Question: How do I get the refractive index of an EUV mask absorber from its swing curve?

I have a flat, unpatterned metal film on a multilayer mirror, a model standing in for a cobalt absorber. Light of wavelength 13.5 nm, s-polarised, arrives from vacuum at 6° to the normal. Plotted against film thickness h, the specular reflectance R is a damped oscillation. I drew its two smooth envelopes and read off three successive points where the curve touches them. The readings are made for this exercise and rounded as data are:

upper contact: h₁ = 26.01 nm, R₁ = 4.27 %
lower contact: h₂ = 29.67 nm, R₂ = 0.551 %
upper contact: h₃ = 33.31 nm, R₃ = 2.25 %

At the lower contact the curve is still falling as h grows. Each thickness has a standard error σ_h = 0.03 nm and each reflectance a relative standard error ρ = 0.5 %, all independent. What are the film's index and the reflection amplitudes of its top surface and of the multilayer, and how well do the data fix them?

Answer:

Work with the square roots of the reflectances. At the contacts they are sums and differences of two amplitudes, so the unknowns come out in closed form.

THE MODEL

Take the time factor exp(−iωt) and the index ñ = n + ik. Inside the film the wavenumber along the normal is 2πq/λ, with

q = √(ñ² − sin²θ) = q′ + iq″, where q′ > 0 and q″ > 0.

Two waves are kept: the one reflected by the top surface, and the one that crosses the film, reflects once from the multilayer and returns. With multiple bounces neglected,

r(h) = r_t + r_m exp(4πiqh/λ).

Here r_m contains both passages through the top surface and does not depend on h. Write a = |r_t|, b = |r_m|, κ = 2πq″/λ and B(h) = b exp(−2κh). Then

R(h) = a² + B² + 2aB cos ψ, with ψ = 4πq′h/λ + constant.

The cosine lies between −1 and 1, so R lies between (a − B)² and (a + B)². It touches the upper envelope where cos ψ = 1 and the lower one where cos ψ = −1. Successive contacts with the same envelope are therefore separated by

Λ = λ/(2q′).

At a lower contact sin ψ = 0, and differentiating R gives

dR/dh = 4κB(a − B).

This is nonzero unless a = B, so a contact is in general not a turning point. Its sign also settles an ambiguity. Your curve falls at h₂, so B(h₂) > a, and the square root of R₂ is B(h₂) − a rather than a − B(h₂).

THE INVERSION

Let xᵢ = √Rᵢ and B₁ = B(h₁), and let s = exp(−κΛ) be the factor by which B shrinks over half a period. The three readings say

x₁ = a + B₁
x₂ = sB₁ − a
x₃ = a + s²B₁

Adding neighbours removes a:

x₁ + x₂ = (1 + s)B₁
x₂ + x₃ = s(1 + s)B₁

Dividing the second sum by the first gives s, and back-substitution gives the rest. With D = x₁ + 2x₂ + x₃,

s = (x₂ + x₃)/(x₁ + x₂)
B₁ = (x₁ + x₂)²/D
a = (x₁x₃ − x₂²)/D

Your data give x₁ = 0.2066, x₂ = 0.07423 and x₃ = 0.1500, hence s = 0.7983, B₁ = 0.1562 and a = 0.0505.

The period is Λ = h₃ − h₁ = 7.30 nm. The middle contact tests it: h₂ should be the mean of h₁ and h₃. It differs from that mean by 0.01 nm, within the standard error √(3/2) σ_h = 0.037 nm of this difference.

Film thickness h is varied in the plot of the model reflectance and its two envelopes, with a = 0.0505, B₁ = 0.1562, s = 0.7983 and Λ = 7.30 nm held fixed. The swing curve meets the envelopes at your three readings, and the two upper contacts lie slightly beyond the neighbouring maxima, so they are not turning points.

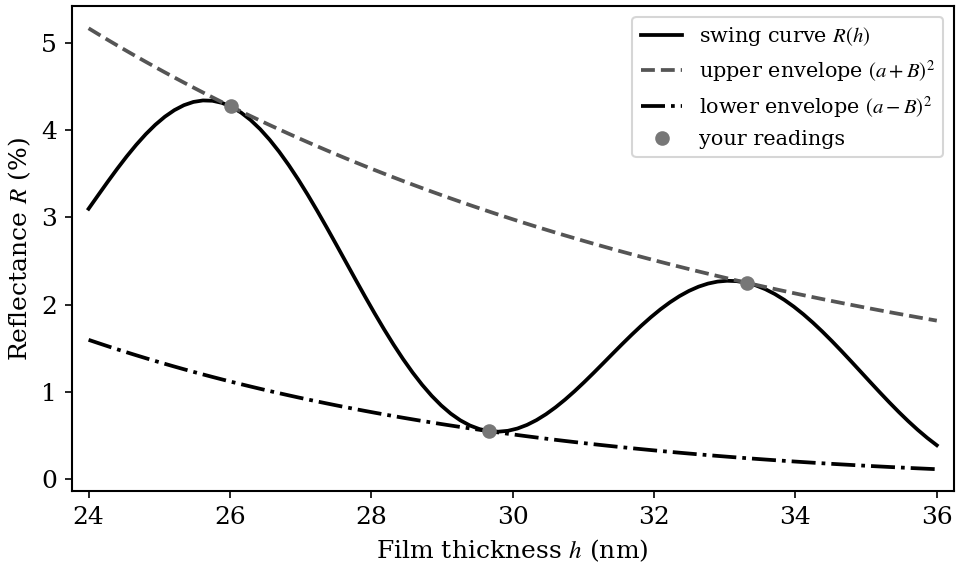

Now set L = −ln s = κΛ = 0.2252. The definitions of Λ and κ combine into

q = (λ/2Λ)(1 + iL/π), ñ = √(q² + sin²θ).

This yields q′ = 0.9247 and q″ = 0.0663, and then n = 0.9305 and k = 0.0659. Undoing the damping between h = 0 and h₁ gives the multilayer amplitude,

b = B₁ exp(2Lh₁/Λ) = 0.777.

Without your remark about the slope there would be a second solution, found by replacing x₂ with −x₂. It has a = 0.122 and k = 0.163 and reproduces the same three reflectances, but its curve rises at h₂.

HOW THE ERRORS CARRY THROUGH

I propagate errors to first order. Let εᵢ = δRᵢ/Rᵢ, so that δxᵢ = xᵢεᵢ/2. From L = ln(x₁ + x₂) − ln(x₂ + x₃),

δL = ½ [ c₁ε₁ + c₂ε₂ + c₃ε₃ ]
c₁ = x₁/(x₁ + x₂)
c₂ = x₂/(x₁ + x₂) − x₂/(x₂ + x₃)
c₃ = −x₃/(x₂ + x₃)

The three coefficients add to zero. A calibration factor common to all reflectances therefore leaves L, n and k unchanged, while a and b scale with its square root. For independent errors,

σ_L = (ρ/2) √(c₁² + c₂² + c₃²) = 0.0025.

The period has σ_Λ = √2 σ_h = 0.042 nm. Differentiating ñ² = q² + sin²θ gives δñ = (q/ñ)δq, and so

δñ = −(q²/ñ) δΛ/Λ + i (λ/2πΛ)(q/ñ) δL.

The real part is δn and the imaginary part is δk:

σ_n² = [Re(q²/ñ) σ_Λ/Λ]² + [(λ/2πΛ) Im(q/ñ) σ_L]²
σ_k² = [Im(q²/ñ) σ_Λ/Λ]² + [(λ/2πΛ) Re(q/ñ) σ_L]²

For n the two terms, before squaring, are 0.0053 from thickness and 6.5 × 10⁻⁷ from reflectance. For k they are 3.9 × 10⁻⁴ and 7.3 × 10⁻⁴. Better thicknesses thus improve n most, and better reflectances improve k most.

For the surface amplitude, differentiating a = (x₁x₃ − x₂²)/D gives

σ_a = (ρ/2D) √[ x₁²(x₃ − a)² + 4x₂²(x₂ + a)² + x₃²(x₁ − a)² ].

For the multilayer amplitude, put p = 2h₁/Λ = 7.13. Since ln b = ln B₁ + pL, an error in L is multiplied by p. The same reflectances enter B₁ and L, so their contributions must be added before squaring:

δ ln b = g₁ε₁ + g₂ε₂ + g₃ε₃ + 2L(h₃δh₁ − h₁δh₃)/Λ²
g₁ = (x₁/2)[(2 + p)/(x₁ + x₂) − 1/D]
g₂ = (x₂/2)[(2 + p)/(x₁ + x₂) − p/(x₂ + x₃) − 2/D]
g₃ = −(x₃/2)[p/(x₂ + x₃) + 1/D]

(σ_b/b)² = ρ²(g₁² + g₂² + g₃²) + (2Lσ_h/Λ²)²(h₁² + h₃²)

RESULT

n = 0.931 ± 0.005
k = 0.0659 ± 0.0008
|r_t| = 0.0505 ± 0.0002
|r_m| = 0.777 ± 0.018

The ± values are standard errors. The relative error of |r_m| is 2.3 %, against 0.36 % for |r_t|, because |r_m| is extrapolated from h₁ back to zero thickness. These numbers describe the model film behind your made-up readings, not measured cobalt.